# Second-order peak shift with initial coverage: comments on the derivation

**The statement.** Deuterium atoms on a Cu(111) face recombine and leave as D$_2$ while the surface is heated. Let $\theta$ be the number of D atoms per surface copper atom and $\theta_0$ its value before heating. The model rate is

$$r=-\frac{d\theta}{dt}=\nu_2\,\theta^2 e^{-E/(RT)} .$$

With a linear ramp $dT/dt=\beta$, a peak temperature $T_p$ and $\varepsilon=RT_p/E$, the claim has two parts:

$$\theta_p=\theta_0\left(\tfrac12+\varepsilon\right)\ \text{to first order in }\varepsilon,\qquad \ln(\theta_0T_p^2)\ \text{against}\ 1/T_p\ \text{has slope close to}\ E/R .$$

The premises are a molar energy $E>0$ and a prefactor $\nu_2$ that do not depend on coverage or temperature, and no readsorption. Temperatures inside logarithms are their values in kelvin.

## Comment 1, to "the rate"

Here $r$ counts atoms. Each molecule removes two, so the D$_2$ flux per site is $r/2$. The two curves peak at the same temperature. A prefactor defined for molecules would be $\nu_2/2$; the line itself stays the same.

## Comment 2, to "at the peak"

The peak condition needs no integration. Differentiate $\ln r$ in time, for any heating programme with $dT/dt>0$:

$$\frac{d\ln r}{dt}=\frac{2}{\theta}\frac{d\theta}{dt}+\frac{E}{RT^2}\frac{dT}{dt}=-2\nu_2\theta e^{-E/(RT)}+\frac1\tau,\qquad \tau=\frac{RT^2}{E\,(dT/dt)} .$$

The time $\tau$ is the time in which the Arrhenius factor grows by a factor $e$ at its momentary growth rate. At the peak,

$$2\nu_2\tau_p\theta_p e^{-E/(RT_p)}=1 .\tag{1}$$

This fixes $\theta_p$ for a given $T_p$. The ratio $\theta_p/\theta_0$ also needs the history of the run.

## Comment 3, to "one half": the smallest model

One coverage, one barrier and one constant $\tau$ suffice. Take $dT/dt=bT^2$, so that $1/T$ falls linearly in time and $\tau=R/(bE)$ is constant. Let the run start in the limit $T\to0$. Since

$$\frac{d}{dt}\left(\nu_2\tau e^{-E/(RT)}\right)=\nu_2e^{-E/(RT)}=\frac{d}{dt}\frac1\theta ,$$

the solution is

$$\theta=\frac{\theta_0}{1+q},\qquad q=\theta_0\nu_2\tau e^{-E/(RT)} .$$

Condition (1) becomes $2q/(1+q)=1$, so $q=1$ and

$$\theta_p=\frac{\theta_0}{2},\qquad \ln\theta_0=\frac{E}{RT_p}+\ln\frac{bE}{\nu_2R} .\tag{2}$$

Both statements hold without expansion. A peak at finite temperature requires $\theta_0\nu_2\tau>1$. Because $q=e^{(t-t_p)/\tau}$, the rate is

$$r=\frac{\theta_0}{4\tau}\,\mathrm{sech}^2\frac{t-t_p}{2\tau},$$

for times at which $T$ is finite. The curve is symmetric about $t_p$, and half of the atoms have left when it peaks.

## Comment 4, to "$+\,RT_p/E$": what the linear ramp changes

Now set $dT/dt=\beta$, again starting in the limit $T\to0$ with coverage $\theta_0$. Write $x=E/(RT)$. The substitution $E/(RT')=x+u$ turns the temperature integral into

$$\int_0^T e^{-E/(RT')}dT'=\frac{RT^2}{E}e^{-x}g(x),\qquad g(x)=\int_0^\infty\frac{e^{-u}\,du}{(1+u/x)^2} .$$

In closed form $g(x)=x\,e^xE_2(x)$, with the exponential integral $E_2(x)=\int_1^\infty e^{-xs}s^{-2}ds$. Hence

$$\theta=\frac{\theta_0}{1+q\,g},\qquad q=\theta_0\frac{\nu_2RT^2}{\beta E}e^{-x} .$$

The smallest model is the case $g=1$. Condition (1) now reads $2q/(1+qg)=1$, which gives $q=1/(2-g)$ and

$$\frac{\theta_p}{\theta_0}=f(x_p),\qquad f=1-\frac g2 .\tag{3}$$

The reason for $g<1$ is visible in the heating programme. A linear ramp spends the time $T'^2/\beta$ per unit of $1/T'$. Below $T_p$ this is less than $T_p^2/\beta$, the value that a reciprocal ramp with the same heating rate at $T_p$ keeps throughout. Fewer atoms leave on the way up, so more than half remain at the peak.

## Comment 5, to "to first order"

The size of the remainder follows from two inequalities for $v\ge0$:

$$1-2v\le\frac1{(1+v)^2}\le1-2v+3v^2 .$$

Multiplication by $(1+v)^2$ proves them: the left side becomes $1-3v^2-2v^3$ and the right side $1+4v^3+3v^4$. Put $v=u/x_p$, multiply by $e^{-u}$ and integrate, using $\int_0^\infty u^ne^{-u}du=n!$:

$$1-2\varepsilon\le g\le1-2\varepsilon+6\varepsilon^2 .$$

With (3),

$$\tfrac12+\varepsilon-3\varepsilon^2\le\frac{\theta_p}{\theta_0}\le\tfrac12+\varepsilon .\tag{4}$$

So the first-order formula never lies below the solution of the model, and its excess is at most $3\varepsilon^2$.

## Comment 6, to "the peak": there is one

Inserting $q=1/(2f)$ into the definition of $q$ gives an equation for $x_p$:

$$x_p+2\ln x_p-\ln[2f(x_p)]=\ln\frac{\theta_0\nu_2E}{\beta R} .\tag{5}$$

The integrand of $g$ rises with $x$, so $g$ rises from 0 to 1 and $f$ falls from 1 to $\tfrac12$. The left side of (5) therefore increases from $-\infty$ to $+\infty$, and (5) has one root for each $\theta_0>0$. The rate tends to zero for $T\to0$ and for $T\to\infty$, so this single stationary point is a maximum. A larger $\theta_0$ gives a larger $x_p$, hence a lower $T_p$.

## Comment 7, to "nearly a straight line"

Written with $T_p$, equation (5) is

$$\ln(\theta_0T_p^2)=\frac{E}{RT_p}+\ln\frac{\beta E}{\nu_2R}-\ln(2f) .$$

The last term is close to $-\ln(1+2\varepsilon)$. It is of first order in $\varepsilon$, yet it disturbs the slope in second order. Differentiation with respect to $1/T_p$ gives

$$\text{slope}=\frac ER(1+\delta),\qquad \delta=-\frac{f'(x_p)}{f(x_p)} .$$

From the integral for $g$,

$$-f'(x)=\frac{g'(x)}2=\frac1{x^2}\int_0^\infty\frac{u\,e^{-u}\,du}{(1+u/x)^3},$$

which lies between 0 and $1/x^2$. Since $f>\tfrac12$,

$$0<\delta<2\varepsilon^2 .\tag{6}$$

The slope is positive and slightly above $E/R$. The correction to the peak coverage thus moves the line much more than it tilts it when $\varepsilon\ll1$.

## Comment 8, to "$T_p^2$"

The factor $T_p^2$ belongs to the linear ramp. In (2) it is absent because $b$ is constant. For the linear ramp the local value of $b$ is $\beta/T_p^2$, and inserting this into (2) reproduces the line of Comment 7 without the term $-\ln(2f)$.

If $\ln\theta_0$ alone is plotted for a linear ramp, the slope becomes $(E/R)(1+\delta)+2T_p$. Reading it as $E/R$ overstates the energy by $2RT_p+\delta E$, an error of first order in $\varepsilon$. The same derivative gives the peak shift itself:

$$\frac{dT_p}{d\ln\theta_0}=-\frac{T_p}{x_p(1+\delta)+2} .\tag{7}$$

## Comment 9, to "before heating"

A run that starts at a temperature $T_s<T_p$ with coverage $\theta_0$ lacks the part of the integral below $T_s$. With $x_s=E/(RT_s)$, condition (1) turns this into an addition to (3):

$$\frac{\theta_p}{\theta_0}=f(x_p)+\frac12\left(\frac{T_s}{T_p}\right)^2g(x_s)\,e^{-(x_s-x_p)} .$$

Because $g<1$, the added term is smaller than $\tfrac12(T_s/T_p)^2e^{-(x_s-x_p)}$.

## Comment 10: numbers for both ramps

The numbers belong to a model of deuterium on Cu(111) with assumed parameters $E=$ 80 kJ/mol and $\nu_2=$ 10¹³ s$^{-1}$. The linear ramp has $\beta=$ 2 K/s. The reciprocal ramp is chosen to have the same heating rate at 320 K, so $b=$ 1.95 × 10⁻⁵ K$^{-1}$ s$^{-1}$ and $\tau=$ 5.32 s. Equation (2) gives its peak temperatures directly; equation (5) is solved for the linear ramp.

| $\theta_0$ | Reciprocal: $T_p$ / K | Reciprocal: $\theta_p/\theta_0$ | Linear: $T_p$ / K | Linear: $\theta_p/\theta_0$ | $\tfrac12+\varepsilon$ |
|---|---|---|---|---|---|
| 0.05 | 336.31 | 1/2 | 334.56 | 0.5316 | 0.5348 |
| 0.15 | 323.88 | 1/2 | 323.03 | 0.5306 | 0.5336 |
| 0.45 | 312.33 | 1/2 | 312.24 | 0.5296 | 0.5325 |

**Coverage.** In the middle row the first-order formula exceeds the solution by 0.00299, within the bound $3\varepsilon^2=$ 0.00338 from (4).

**Shift.** Between the first and last rows, the linear-ramp peak falls by 22.3 K. Equation (7), with $\delta$ dropped and the middle row inserted, gives 22.3 K.

The peak moves to lower temperature as $\theta_0$ rises from 0.05 to 0.45. The curves show the rate divided by the initial coverage, $r/\theta_0$, for the linear ramp started in the limit $T\to0$, with $\beta=$ 2 K/s, $E=$ 80 kJ/mol and $\nu_2=$ 10¹³ s$^{-1}$ held fixed.

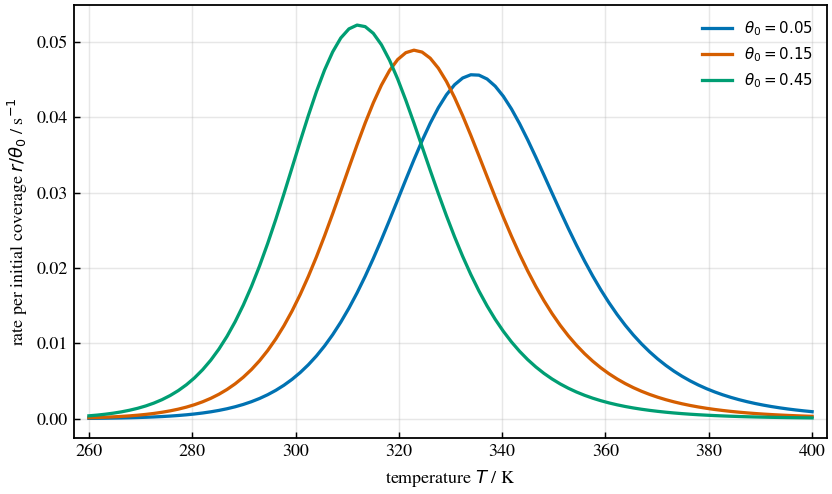

**Energy.** The first and last rows also define a straight line in each plot. Its slope times $R$ gives:

| Ramp and ordinate | Energy / (kJ/mol) |
|---|---|
| Reciprocal, $\ln\theta_0$ | 80.00 |
| Linear, $\ln(\theta_0T_p^2)$ | 80.14 |
| Linear, $\ln\theta_0$ | 85.51 |

The first entry returns the input energy, as (2) requires. The second exceeds it by 0.177 %, inside the limit set by (6). The third carries the additional $2RT_p$ of Comment 8.

**Start.** For a start at 200 K and the middle-row $T_p$, the bound of Comment 9 is 2.11 × 10⁻⁹. This is below the difference between the last two columns of that row.

The smallest model therefore contains the half coverage and the slope $E/R$ in closed form. The linear ramp adds $\varepsilon$ to the coverage ratio, puts $T_p^2$ into the logarithm, and changes the slope by a relative amount below $2\varepsilon^2$.